\section{Optimum JFET gap of a planar stripe cell}

\subsection{Cell, conventions and result}

A planar vertical silicon MOSFET of the stripe type repeats with the pitch $a+W$. The width $a$ is that of one p-body stripe at the surface, with a channel of length $L$ along each of its two edges. The width $W$ is the n-type gap between neighbouring bodies, called the JFET gap. Electrons leave the sources, cross the channels, enter the gap from both sides and flow down through it to the drain. One pitch therefore contains two channels and one gap.

The body is tied to the source. The drain bias is positive and so small that the drop across channel and gap is small compared with both the gate overdrive $V_{ov}$ and the built-in potential of the body junction. Each vertical body wall then depletes the gap over a fixed width $w$, and a neck of width $W-2w$ conducts. The neck has depth $t$ and resistivity $\rho$. The channel mobility is $\mu$, and the gate capacitance per area is $C_{ox}$. All these quantities are positive, and $W>2w$.

The specific resistance $r$ is the voltage drop divided by the current density $J$, where $J$ is the current divided by the full cell area. Here $r$ counts the channels and the neck. With
\begin{equation}
K=\frac12\,\frac{L}{\mu C_{ox}V_{ov}},
\label{eq:K}
\end{equation}
and with $a,w,K,\rho$ and $t$ held independent of $W$, the result to be derived is
\begin{equation}
W^*=2w+\sqrt{\frac{\rho t\,(a+2w)}{K}},
\qquad
r_{\min}=\left[\sqrt{K(a+2w)}+\sqrt{\rho t}\right]^2 .
\label{eq:result}
\end{equation}
The constant $K$ has the unit $\Omega\,\mathrm{m}$, so $K(a+2w)$ and $\rho t$ both have the unit $\Omega\,\mathrm{m}^2$ of a specific resistance.

\subsection{First derivation: series resistors and differentiation}

Take a piece of the stripe of length $Z$. At small drain bias the inversion charge per area is $C_{ox}V_{ov}$ all along the channel, and the sheet conductance is $\mu C_{ox}V_{ov}$. One channel has the resistance $L/(\mu C_{ox}V_{ov}Z)$. The two channels that feed one gap join the same potentials and are in parallel, which halves this value:
\begin{equation}
R_{ch}=\frac12\,\frac{L}{\mu C_{ox}V_{ov}Z}=\frac{K}{Z}.
\end{equation}
The neck is a block of length $t$ along the current and cross-section $(W-2w)Z$, so that
\begin{equation}
R_J=\frac{\rho t}{(W-2w)Z}.
\end{equation}
The whole current of the cell passes through the channel pair and then through the neck. The two resistances add, and multiplication by the cell area $(a+W)Z$ gives
\begin{equation}
r(W)=(a+W)\left[K+\frac{\rho t}{W-2w}\right].
\label{eq:r}
\end{equation}
A wider gap raises the area charged to each channel pair and lowers the resistance of the neck.

For the derivative, the quotient rule gives
\begin{equation}
\frac{d}{dW}\,\frac{a+W}{W-2w}
=\frac{(W-2w)-(a+W)}{(W-2w)^2}
=-\frac{a+2w}{(W-2w)^2},
\end{equation}
and hence
\begin{equation}
\frac{dr}{dW}=K-\frac{\rho t\,(a+2w)}{(W-2w)^2}.
\label{eq:slope}
\end{equation}
The second derivative is
\begin{equation}
\frac{d^2r}{dW^2}=\frac{2\rho t\,(a+2w)}{(W-2w)^3}>0
\qquad (W>2w).
\end{equation}
The slope thus rises strictly with $W$. It tends to $-\infty$ as $W$ falls to $2w$ and to $K>0$ as $W$ grows without limit, so it has one zero. There
\begin{equation}
(W^*-2w)^2=\frac{\rho t\,(a+2w)}{K}.
\end{equation}
The positive root applies because $W^*>2w$, and this is the first part of \eqref{eq:result}. Since $r$ falls before this point and rises after it, the point is the global minimum on $W>2w$.

For the value at the minimum, write
\begin{equation}
A=a+2w,\qquad B=\rho t,\qquad u^*=W^*-2w=\sqrt{\frac{AB}{K}} .
\end{equation}
Then $a+W^*=A+u^*$, and
\begin{equation}
r(W^*)=(A+u^*)\left(K+\frac{B}{u^*}\right)
=KA+Ku^*+\frac{AB}{u^*}+B .
\end{equation}
The two middle terms are equal, because $Ku^*=\sqrt{KAB}$ and $AB/u^*=\sqrt{KAB}$. Therefore
\begin{equation}
r(W^*)=KA+2\sqrt{KAB}+B=\left(\sqrt{KA}+\sqrt B\right)^2 ,
\end{equation}
which is the second part of \eqref{eq:result}.

\subsection{Second derivation: Joule heat and the Cauchy--Schwarz inequality}

This route starts from the heat released at a prescribed current density $J$ and uses no derivative. In the steady state the electrical power per cell area, drop times $J$, equals the heat per cell area and time. The latter is therefore $rJ^2$.

The current per unit length of stripe is $i=J(a+W)$. By mirror symmetry each channel carries $i/2$. A current $i/2$ per unit length in a sheet of conductance $\mu C_{ox}V_{ov}$ releases the heat $(i/2)^2/(\mu C_{ox}V_{ov})$ per area. The two channels together release, per unit length of stripe,
\begin{equation}
P_{ch}=2\int_0^L\frac{(i/2)^2}{\mu C_{ox}V_{ov}}\,dy
=\frac12\,\frac{L\,i^2}{\mu C_{ox}V_{ov}}=K\,i^2 .
\label{eq:pch}
\end{equation}
Let $u=W-2w$ be the conducting width. A uniform neck current has the density $i/u$ and releases
\begin{equation}
P_J=\int_0^t\!\int_0^u\rho\left(\frac{i}{u}\right)^2dx\,dz
=\frac{\rho t\,i^2}{u}.
\label{eq:pj}
\end{equation}
The heat per cell area is $(P_{ch}+P_J)/(a+W)$. Division by $J^2=i^2/(a+W)^2$, with $A=a+2w$, $B=\rho t$ and $a+W=A+u$, yields
\begin{equation}
r=(A+u)\left(K+\frac{B}{u}\right).
\label{eq:product}
\end{equation}

Each factor is a sum of two squares. For real numbers $x_1,x_2,y_1,y_2$, expansion of both sides confirms Lagrange's identity,
\begin{equation}
(x_1^2+x_2^2)(y_1^2+y_2^2)
=(x_1y_1+x_2y_2)^2+(x_1y_2-x_2y_1)^2 ,
\end{equation}
from which the Cauchy--Schwarz inequality follows when the last square is dropped. Choose
\begin{equation}
x_1=\sqrt A,\quad x_2=\sqrt u,\quad y_1=\sqrt K,\quad y_2=\sqrt{B/u}.
\end{equation}
The product $x_2y_2=\sqrt B$ is free of $u$, so the first square on the right does not depend on the gap:
\begin{equation}
r=\left(\sqrt{KA}+\sqrt B\right)^2
+\left(\sqrt{\frac{AB}{u}}-\sqrt{Ku}\right)^2 .
\label{eq:lagrange}
\end{equation}
Hence $r\ge(\sqrt{KA}+\sqrt B)^2$ for every $u>0$. Equality requires the second square to vanish, that is $AB/u=Ku$, or
\begin{equation}
u=u^*=\sqrt{\frac{AB}{K}} .
\end{equation}
With $W=2w+u$ this is again \eqref{eq:result}. The bound and the gap that attains it come out together.

Since $AB=Ku^{*2}$, the second square in \eqref{eq:lagrange} can be written as
\begin{equation}
r(W)-r_{\min}=\frac{K\,(u-u^*)^2}{u},\qquad u=W-2w,
\label{eq:penalty}
\end{equation}
which gives the cost of any departure from the optimum.

\subsection{What each route assumes}

Both routes share these premises.
\begin{itemize}
\item The quantities $a$, $w$, $K$, $\rho$ and $t$ do not change with $W$.
\item The drain bias is small, so that the sheet conductance is uniform along the channel and $w$ is uniform along the body wall.
\item The body walls are vertical, and the depleted layers do not meet.
\item The resistance counted is that of the channels and the neck. If the other parts of the device add a specific resistance $r_0$ that does not depend on $W$, the minimum rises by $r_0$ and $W^*$ stays where it is.
\end{itemize}

The first route treats the channel pair and the neck as lumped resistors. It assumes that the top of the neck is an equipotential shared by both channels, with no resistance between channel end and neck. Its minimisation assumes that $W$ varies continuously over $W>2w$, where $r$ is differentiable.

The second route assumes the current distribution instead: an equal split between the channels, a uniform sheet current in each, and a uniform density in the neck. Heat released where the current turns from the channel into the neck is left out of the sum. Its minimisation needs positive $A$, $B$, $K$ and $u$, and no continuity. The bound therefore also holds when the gap must be chosen from a discrete set, and it is attained if $W^*$ belongs to that set.

\subsection{Balance at the optimum}

The two parts of $r_{\min}$ are
\begin{equation}
K(A+u^*)=\sqrt{KA}\left(\sqrt{KA}+\sqrt B\right),
\qquad
\frac{B(A+u^*)}{u^*}=\sqrt B\left(\sqrt{KA}+\sqrt B\right).
\end{equation}
The first belongs to the channels and the second to the neck. Their ratio is
\begin{equation}
\frac{r_{ch}}{r_J}=\sqrt{\frac{KA}{B}}=\frac{a+2w}{W^*-2w}.
\label{eq:ratio}
\end{equation}
The optimum thus does not in general make the two parts equal. They are equal when the conducting width $u^*$ equals the non-conducting width $a+2w$.

By \eqref{eq:K}, $K$ is inversely proportional to $\mu$, so $u^*$ grows as $\sqrt\mu$ when the other quantities are fixed. A higher channel mobility calls for a wider gap. The change of the minimum with $K$ is
\begin{equation}
\frac{\partial r_{\min}}{\partial K}=A+\sqrt{\frac{AB}{K}}=a+W^* ,
\end{equation}
which is the optimum pitch itself.

\subsection{A silicon model cell}

Consider a model cell at $300\,\mathrm{K}$ with $a=6.0\,\mu\mathrm{m}$, $L=1.0\,\mu\mathrm{m}$ and $t=2.0\,\mu\mathrm{m}$. The gate dielectric is $50\,\mathrm{nm}$ thick and has an assumed relative permittivity of $3.9$. The overdrive is $8\,\mathrm{V}$. The channel mobility is assumed to be $500\,\mathrm{cm^2/(V\,s)}$.

The neck has the donor density $N_D=10^{16}\,\mathrm{cm}^{-3}$, fully ionised, and an assumed electron mobility $\mu_n=1100\,\mathrm{cm^2/(V\,s)}$. Its resistivity is $\rho=1/(q\mu_nN_D)$, where $q$ is the elementary charge. The body has the acceptor density $N_A=10^{17}\,\mathrm{cm}^{-3}$, and the built-in potential is assumed to be $V_{bi}=0.75\,\mathrm{V}$.

For an abrupt junction with uniform doping in the depletion approximation, charge balance gives a depleted width $wN_D/N_A$ on the body side. Poisson's equation at zero junction bias gives
\begin{equation}
V_{bi}=\frac{q}{2\varepsilon_r\varepsilon_0}
\left(N_Dw^2+\frac{N_D^2w^2}{N_A}\right),
\qquad
w=\sqrt{\frac{2\varepsilon_r\varepsilon_0V_{bi}N_A}{qN_D(N_A+N_D)}} .
\end{equation}
The compiled static dielectric constant of silicon is $\varepsilon_r=11.7$ at $300\,\mathrm{K}$ (Ioffe Institute). It leads to $w=0.297\,\mu\mathrm{m}$. The neck has $\rho=0.567\,\Omega\,\mathrm{cm}$ and $\rho t=0.113\,\mathrm{m}\Omega\,\mathrm{cm}^2$.

The table lists the optimum for this cell and for a second one that differs in its assumed channel mobility alone.

\begin{center}
\begin{tabular}{lcc}
\hline
 & first cell & second cell \\
\hline
$\mu$ in $\mathrm{cm^2/(V\,s)}$ & $500$ & $50$ \\
$K$ in $\Omega\,\mathrm{cm}$ & $0.181$ & $1.81$ \\
$W^*$ in $\mu\mathrm{m}$ & $7.02$ & $2.63$ \\
$r_{\min}$ in $\mathrm{m}\Omega\,\mathrm{cm}^2$ & $0.466$ & $2.04$ \\
\hline
\end{tabular}
\end{center}

In the first cell the channels contribute $0.236\,\mathrm{m}\Omega\,\mathrm{cm}^2$ and the neck $0.230\,\mathrm{m}\Omega\,\mathrm{cm}^2$. At a current density of $100\,\mathrm{A/cm^2}$ the drop across both is $46.6\,\mathrm{mV}$. This is less than a tenth of $V_{bi}$ and of the overdrive, in line with the premise of a small drop.

If the first cell is built with the optimum gap of the second, \eqref{eq:penalty} gives an excess of $0.172\,\mathrm{m}\Omega\,\mathrm{cm}^2$, or $37.0$ per cent of $r_{\min}$. In this model the gap has to be chosen anew when the channel mobility changes. These numbers rest on the assumed parameters and belong to the model cell.

The gap $W$ is varied in the plot of $r$ from \eqref{eq:r} for both cells, with $a=6.0\,\mu\mathrm{m}$, $L=1.0\,\mu\mathrm{m}$, $t=2.0\,\mu\mathrm{m}$, an overdrive of $8\,\mathrm{V}$ and all other parameters of the model cell held fixed. Each curve falls steeply to its minimum at the marked $W^*$ and rises more slowly beyond it. The lower channel mobility, $50\,\mathrm{cm^2/(V\,s)}$ instead of $500\,\mathrm{cm^2/(V\,s)}$, raises the minimum and moves it to a narrower gap.

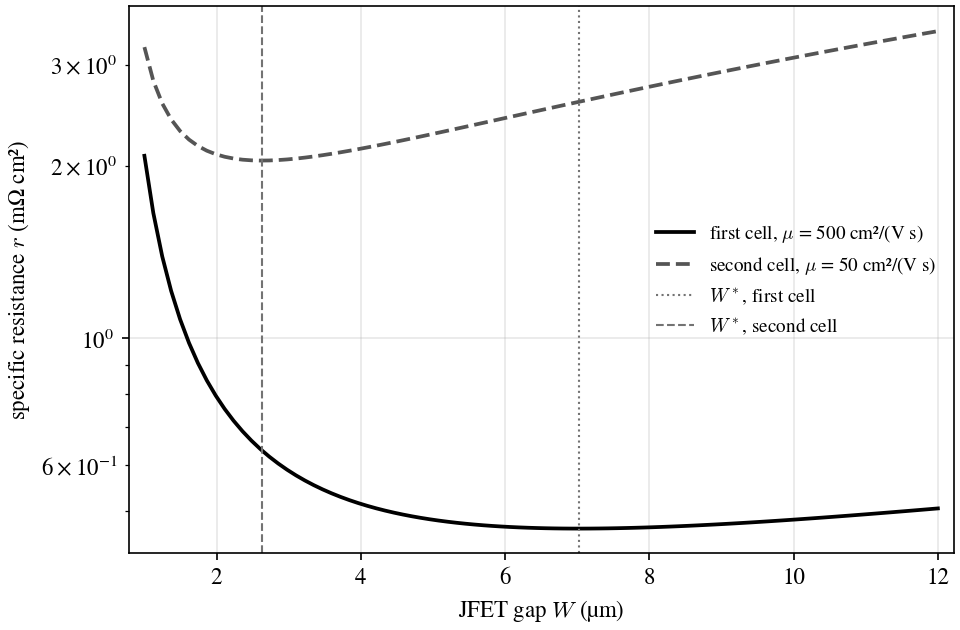

\subsection{Problems}

\textbf{1. A capped gap.} A design rule limits the gap of the first cell to $W\le4.0\,\mu\mathrm{m}$. Find the best gap and its specific resistance.

\textit{Solution.} The limit lies below $W^*$. By \eqref{eq:slope} the slope is negative for $2w<W<W^*$, so $r$ falls up to the limit, and the best gap is the limit itself. Equation \eqref{eq:r} gives $r=0.514\,\mathrm{m}\Omega\,\mathrm{cm}^2$, which exceeds $r_{\min}$ by $10.4$ per cent.

\textbf{2. Too narrow or too wide.} Compare the costs of a conducting width that is too small by a factor $k>1$ and one that is too large by the same factor.

\textit{Solution.} Insert $u=u^*/k$ and $u=ku^*$ into \eqref{eq:penalty}. Both give
\begin{equation}
r-r_{\min}=Ku^*\,\frac{(k-1)^2}{k}.
\end{equation}
The costs are equal. For $k=2$ the excess in the first cell is $12.5$ per cent of $r_{\min}$. The factor applies to $u=W-2w$ and not to $W$.

\textbf{3. One channel per gap.} In the first cell one of the two channels at each gap is left without a source. The sizes $a$ and $w$ are unchanged, and the neck current is still uniform. Find the new optimum.

\textit{Solution.} One channel now carries the whole current, so its resistance is twice $K/Z$, and $K$ is replaced by its double in \eqref{eq:result}:
\begin{equation}
W_1^*=2w+\frac{u^*}{\sqrt2},\qquad
r_{1,\min}=\left[\sqrt2\,\sqrt{K(a+2w)}+\sqrt{\rho t}\right]^2 .
\end{equation}
The values are $W_1^*=5.14\,\mu\mathrm{m}$ and $r_{1,\min}=0.681\,\mathrm{m}\Omega\,\mathrm{cm}^2$.